# How a transparent anode loses injection efficiency

Take a model 4H-SiC thyristor in its on-state: a thin Al-doped p emitter on an n-drift base flooded with plasma. The current density $J$ is positive from anode to cathode, and $x$ runs from the anode junction ($x=0$) into the base. The injection efficiency is the hole share of the current at the junction,

$$\gamma=\frac{J_p(0)}{J}=1-\frac{J_n(0)}{J}.$$

**Premises.** The state is steady and one-dimensional. In the base $n=p\gg N_D$, the lifetime $\tau$ and the diffusivities are constant, and the Einstein relation holds. The emitter has a uniform hole concentration $P$, stays in low injection and has no bulk recombination. Its contact holds the electron concentration at zero. The junction layer has no recombination and flat quasi-Fermi levels.

## Step 1: The emitter leak

**Predict:** if the plasma concentration $p_0$ at the junction doubles, by what factor does the electron current into the emitter grow?

Flat quasi-Fermi levels give both sides of the junction the same ratio of $np$ to the squared intrinsic concentration. With $n_i$ in the base and $n_{ie}$ in the emitter, the electron concentration at the emitter edge is

$$n_E=\left(\frac{n_{ie}}{n_i}\right)^2\frac{p_0^2}{P}.$$

Without recombination the electron profile falls linearly to zero across the emitter thickness $W_E$, so

$$J_n(0)=q\,h\,p_0^2,\qquad h=\frac{D_n\,(n_{ie}/n_i)^2}{P\,W_E},$$

where $D_n$ is the electron diffusivity in the emitter. The factor is four. If all acceptors are ionized and uncompensated, $P=N_A$.

## Step 2: A base with one cell

Let the plasma profile have zero gradient at a fixed plane $x=d$. The smallest model treats the region $0<x<d$ as one cell with a single concentration $p_0$.

**Predict:** what fraction of $J$ do electrons carry at $x=d$?

There is no diffusion there, and $n=p$, so the current divides by mobility. With $b=\mu_n/\mu_p$ in the base, the electron share is $c=b/(1+b)$.

The electron current $cJ$ at $x=d$ supplies recombination in the cell and the leak into the emitter:

$$cJ=q\,v\,p_0+q\,h\,p_0^2,\qquad v=\frac{d}{\tau}.$$

## Step 3: Solve it

Define $J^*=qv^2/(ch)$ and $y=hp_0/v$. The balance becomes $y+y^2=J/J^*$, whose positive root is

$$y=\frac{\sqrt{1+4J/J^*}-1}{2},\qquad \gamma=1-c\,\frac{y}{1+y}.$$

**Predict:** how does $p_0$ grow at each end of the current range?

- For $J\ll J^*$, with $p_0\gg N_D$ still satisfied, $p_0\to cJ/(qv)$: linear in $J$.
- For $J\gg J^*$, $p_0\to\sqrt{cJ/(qh)}$: a square root.

Since $d\gamma/dy=-c/(1+y)^2<0$ and $y$ rises with $J$, the efficiency falls with current. It falls from 1 towards $1-c=1/(1+b)$, not towards zero.

## Step 4: Put in numbers

All device parameters here are assumed:

- Emitter: $D_n=$ 5 cm²/s, $n_{ie}/n_i=$ 1.5, $P=$ 5 × 10¹⁸ cm⁻³, $W_E=$ 1 µm.
- Base: $d=$ 10 µm, $\tau=$ 1 µs, $N_D=$ 2 × 10¹⁴ cm⁻³, with electron and hole diffusivities 20 and 2.5 cm²/s.

They give $h=$ 2.25 × 10⁻¹⁴ cm⁴/s, $v=$ 1000 cm/s and $J^*=$ 8.01 A/cm². The high-current limit of $\gamma$ is 0.111.

At 1 A/cm² the linear law predicts $p_0=$ 5.55 × 10¹⁵ cm⁻³, against 4.99 × 10¹⁵ cm⁻³ from the full root. At 1000 A/cm² the square-root law predicts 4.97 × 10¹⁷ cm⁻³, against 4.75 × 10¹⁷ cm⁻³.

## Step 5: Compare with the general base

Now let the plasma vary within $0<x<d$. Eliminating the electric field from the two current equations gives

$$J_n=cJ+qD_a\frac{dp}{dx},\qquad D_a=\frac{2D_{nB}D_{pB}}{D_{nB}+D_{pB}},$$

where $D_{nB}$ and $D_{pB}$ are the base diffusivities. Electron continuity, $dJ_n/dx=qp/\tau$, then gives $p''=p/L^2$ with $L=\sqrt{D_a\tau}$. With zero gradient at $d$,

$$p(x)=p_0\frac{\cosh[(d-x)/L]}{\cosh(d/L)}.$$

**Predict:** does the quadratic survive?

It does. The slope at $x=0$ gives the same balance, with one coefficient changed:

$$v=\frac{D_a}{L}\tanh\frac{d}{L}.$$

For $d/L\to0$ this becomes $d/\tau$, the one-cell value. The model therefore has the general law's exact form, and $\gamma$ is the same function of $J/J^*$ and $c$.

Here $d/L=$ 0.474, and the general $v$ is 931 cm/s.

| $J$ (A/cm²) | $\gamma$, one cell | $\gamma$, general base |
|---|---|---|
| 1 | 0.910 | 0.899 |
| 10 | 0.627 | 0.605 |
| 1000 | 0.187 | 0.182 |

**Predict:** why is the general value lower in each row?

Because $\tanh(d/L)<d/L$, the varying plasma recombines less for the same $p_0$. That lowers $v$ and $J^*$, so $y$ is larger at a given current and the leak takes a larger share.

The injection efficiency $\gamma$ is plotted against $J$ for the one-cell and the general base, with the emitter and base parameters of Step 4 held fixed. Both curves fall steeply at first and then flatten towards the common limit $1-c=$ 0.111. The general curve stays slightly below the one-cell curve over the whole range shown.

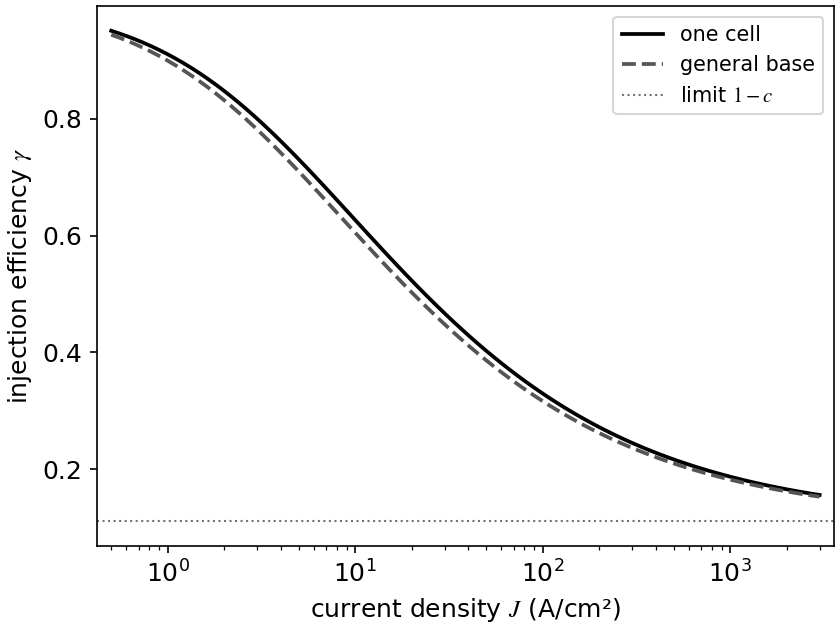

## Check yourself

Halve $W_E$ and keep everything else. What happens to the curve $\gamma(J)$?

*Answer:* $h$ doubles and $J^*$ halves. Each value of $\gamma$ is reached at half the former current, while both limits stay in place.